\section{Activation energy of current-driven hydrogen release}

A hydrogen atom bound at the oxide interface of a transistor is modelled as a truncated harmonic ladder. Its bound levels are $k=0,1,\dots,N$, with $N\ge 1$ and spacing $\hbar\omega$, and a further upward step from level $N$ releases the atom. Two agents move the atom along the ladder: a phonon bath at temperature $T$ and electrons that tunnel through the site. The apparent activation energy of the release rate $R$ is defined by
\begin{equation}
E_a=-\frac{\partial\ln R}{\partial\beta},\qquad \beta=\frac{1}{k_BT}.
\end{equation}
The quantities $\hbar\omega$, $N$, the bath decay rate $w$ and the drive $s$ defined below are taken as independent of temperature.

\subsection*{Problem 1: the step rates}

The bath and the electrons both couple linearly to the oscillator coordinate. At zero temperature and without current, the bath takes level 1 to level 0 at the rate $w$. The electrons drive the steps $0\to1$ and $1\to0$ at one common rate $ws$. Find the rates of all steps, and state when upward steps are rare compared with downward ones.

\paragraph{Solution.} A coordinate coupling contains $a+a^\dagger$. Since $|\langle k+1|a^\dagger|k\rangle|^2=k+1$, the rates between neighbouring levels are
\begin{equation}
\Gamma_{k\to k+1}=(k+1)U,\qquad \Gamma_{k+1\to k}=(k+1)D .
\end{equation}
The release step from level $N$ is assigned the same form, $(N+1)U$. The bath absorbs and emits quanta with weights $n+1$ and $n$, where
\begin{equation}
n=\frac{1}{e^{\beta\hbar\omega}-1}.
\end{equation}
Adding the electron-driven rate $ws$ in each direction gives
\begin{equation}
U=w(n+s),\qquad D=w(n+1+s).
\end{equation}
For $s=0$ the ratio is $U/D=n/(n+1)=e^{-\beta\hbar\omega}$, as detailed balance requires. In general
\begin{equation}
\frac{U}{D}=\frac{n+s}{n+s+1},
\end{equation}
so $U\ll D$ is equivalent to $n+s\ll1$.

If a current $I$ crosses the site and each electron causes the step $0\to1$ with probability $f$, then $ws=fI/e$, where $e$ is the elementary charge. Hence
\begin{equation}
s=\frac{fI}{ew}.
\end{equation}

\subsection*{Problem 2: the mean release time}

Find the mean time $\tau$ that an atom starting in level 0 needs for release, for any ratio $U/D$.

\paragraph{Solution.} Consider an ensemble in which each released atom is replaced at once by one in level 0. In the stationary state the same flux $J$ passes each step of the ladder:
\begin{equation}
k\,(UP_{k-1}-DP_k)=J,\qquad k=1,\dots,N+1,\qquad P_{N+1}=0 .
\end{equation}
The last of these equations is the release step. Solving downward from $k=N+1$ with $P_{k-1}=(D/U)P_k+J/(kU)$ gives
\begin{equation}
P_m=\frac{J}{U}\sum_{k=m+1}^{N+1}\frac1k\left(\frac DU\right)^{k-1-m}.
\end{equation}
With $\sum_mP_m=1$, the flux $J$ is the number of releases per site and time. By the renewal theorem it equals $1/\tau$. Collecting terms with the same exponent $d=k-1-m$ yields
\begin{equation}
\tau=\frac1U\sum_{d=0}^{N}c_d\left(\frac DU\right)^d,\qquad c_d=\sum_{k=d+1}^{N+1}\frac1k .
\end{equation}

\subsection*{Problem 3: the rate for rare excitation}

Define $R=1/\tau$. Find $R$ to leading order in $U/D$, together with the first correction to $\tau$.

\paragraph{Solution.} For $U\ll D$ the term with the highest power, $d=N$, dominates. Its coefficient is $c_N=1/(N+1)$, and the next one is
\begin{equation}
c_{N-1}=\frac1N+\frac1{N+1}=\frac{2N+1}{N(N+1)}.
\end{equation}
Therefore
\begin{equation}
\tau=\frac{1}{R_0}\left[1+\frac{2N+1}{N}\frac UD+O\!\left(\frac{U^2}{D^2}\right)\right],
\qquad
R_0=(N+1)\frac{U^{N+1}}{D^N}.
\end{equation}
The leading rate $R_0$ contains $N+1$ upward factors, one for each step including release, and $N$ downward factors.

\subsection*{Problem 4: the activation energy}

Derive the apparent activation energy that belongs to $R_0$, and find the order of the error made by replacing $R$ with $R_0$.

\paragraph{Solution.} The Bose occupation obeys
\begin{equation}
\frac{\partial n}{\partial\beta}
=-\frac{\hbar\omega\,e^{\beta\hbar\omega}}{(e^{\beta\hbar\omega}-1)^2}
=-\hbar\omega\,n(n+1).
\end{equation}
Inserting $U$ and $D$ into the leading rate gives
\begin{equation}
\ln R_0=\ln[(N+1)w]+(N+1)\ln(n+s)-N\ln(n+s+1).
\end{equation}
Since $w$ and $s$ are constant, the chain rule yields
\begin{equation}
E_a=\hbar\omega\,n(n+1)\left[\frac{N+1}{n+s}-\frac{N}{n+s+1}\right].
\end{equation}
This is the activation energy for $U\ll D$.

To find the error, write $\tau=(1+\varepsilon)/R_0$. By Problem 2, $\varepsilon$ is a polynomial in $U/D$ without a constant term. Its contribution to the activation energy is
\begin{equation}
\delta E_a=-\hbar\omega\,n(n+1)\frac{\partial\ln(1+\varepsilon)}{\partial n}.
\end{equation}
Because $\partial(U/D)/\partial n=(n+s+1)^{-2}$, the derivative of $\ln(1+\varepsilon)$ tends to $(2N+1)/N$ as $n+s\to0$. The bracket in $E_a$ grows as $(N+1)/(n+s)$ in the same limit. Thus
\begin{equation}
\frac{\delta E_a}{E_a}=-\frac{2N+1}{N(N+1)}(n+s)+O\big((n+s)^2\big).
\end{equation}

\subsection*{Problem 5: the collapse}

Compare $E_a$ without current, at $s=n$, and at $s\gg n$. Find the temperature at which the two drives are equal.

\paragraph{Solution.} Without current the formula reduces to
\begin{equation}
E_a(s=0)=\hbar\omega\,(N+1+n),
\end{equation}
which tends to the full ladder energy $(N+1)\hbar\omega$ as $n\to0$. With current, let $n$ and $s$ tend to zero at a fixed ratio $s/n$. Then
\begin{equation}
E_a\to\frac{(N+1)\hbar\omega}{1+s/n}.
\end{equation}
At $s=n$ half of the ladder energy remains. For $s\gg n$ the result falls as $(N+1)\hbar\omega\,n/s$. The collapse is therefore a gradual crossover centred at $s=n$.

Setting $n=s$ in the Bose formula gives the crossover temperature
\begin{equation}
T_c=\frac{\hbar\omega}{k_B\ln(1+1/s)}.
\end{equation}
On cooling at fixed $s$, the rate $R_0$ approaches the constant
\begin{equation}
R_0(T\to0)=(N+1)\,w\,\frac{s^{N+1}}{(1+s)^N}.
\end{equation}
The plot of $\ln R_0$ against $1/T$ thus flattens, whereas an Arrhenius law with nonzero activation energy would continue to fall.

\subsection*{Problem 6: a silicon transistor at liquid-nitrogen temperature}

A model hydrogen site at the gate-oxide interface of a silicon transistor is held at 77 K. Its assumed parameters are a quantum $\hbar\omega$ of 0.1 eV, a highest bound level $N$ of 4, a bath decay rate $w$ of 10¹¹ s$^{-1}$, a tunnelling current through the site of 1 nA, and an excitation probability per electron of 0.01. The current and the excitation probability stay fixed when the temperature changes. Find the activation energy and the mean release time. Then project the change of the release time on cooling from 100 K to 77 K.

\paragraph{Solution.} The drive is $s=fI/(ew)$, which gives 6.24 × 10⁻⁴. The Bose occupation at 77 K is 2.85 × 10⁻⁷, so $s/n$ is 2190 and the electrons supply most of the upward steps. The ratio $U/D$ is 6.24 × 10⁻⁴. The crossover temperature of the model is 157 K, above the operating temperature.

The collapse derived in Problem 5 is shown by plotting $E_a$ from $R_0$ against temperature without current and at currents of 0.01 nA and 1 nA, with $\hbar\omega$ = 0.1 eV, $N$ = 4, $w$ = 10¹¹ s$^{-1}$ and $f$ = 0.01 held fixed. Without current $E_a$ stays close to the full ladder energy, whereas with current it falls gradually towards zero on cooling and passes through about half the ladder energy at $T_c$. The smaller current shifts this crossover to a lower temperature.

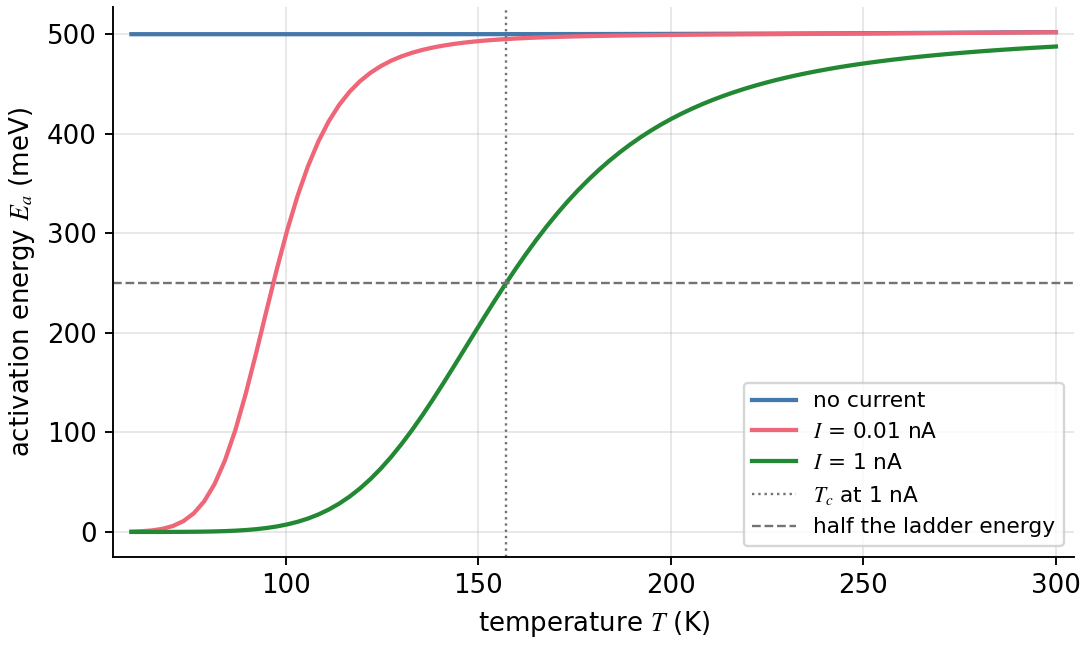

The formula of Problem 4 gives an activation energy of 0.228 meV, compared with a ladder energy $(N+1)\hbar\omega$ of 500 meV. The following table evaluates it at three temperatures with the same $s$. Its last column uses the logarithmic derivative of the complete sum for $\tau$ from Problem 2.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $n$ & $E_a$ from $R_0$ (meV) & $E_a$ from full sum (meV)\\
\hline
77 & 2.85 × 10⁻⁷ & 0.228 & 0.228\\
100 & 9.12 × 10⁻⁶ & 7.20 & 7.20\\
300 & 0.0213 & 488 & 483
\end{tabular}
\end{center}

The mean release time $1/R_0$ at 77 K is 2.11 × 10⁴ s. On cooling from 100 K to 77 K it changes by the factor
\begin{equation}
\frac{R_0(T_2)}{R_0(T_1)}
=\exp\left[\int_{\beta_2}^{\beta_1}E_a\,d\beta\right],
\end{equation}
where $T_1$ is the lower temperature, $T_2$ the higher one, and $\beta_i=1/(k_BT_i)$. Direct evaluation of the two rates gives a factor of 1.073.

An Arrhenius projection with the constant energy $(N+1)\hbar\omega$ would instead give
\begin{equation}
\exp\left[(N+1)\hbar\omega(\beta_1-\beta_2)\right],
\end{equation}
which is 3.36 × 10⁷. For this model site, that projection overestimates the gain in lifetime by a factor of 3.14 × 10⁷. The tunnelling current keeps supplying the quanta that the cooled bath no longer provides.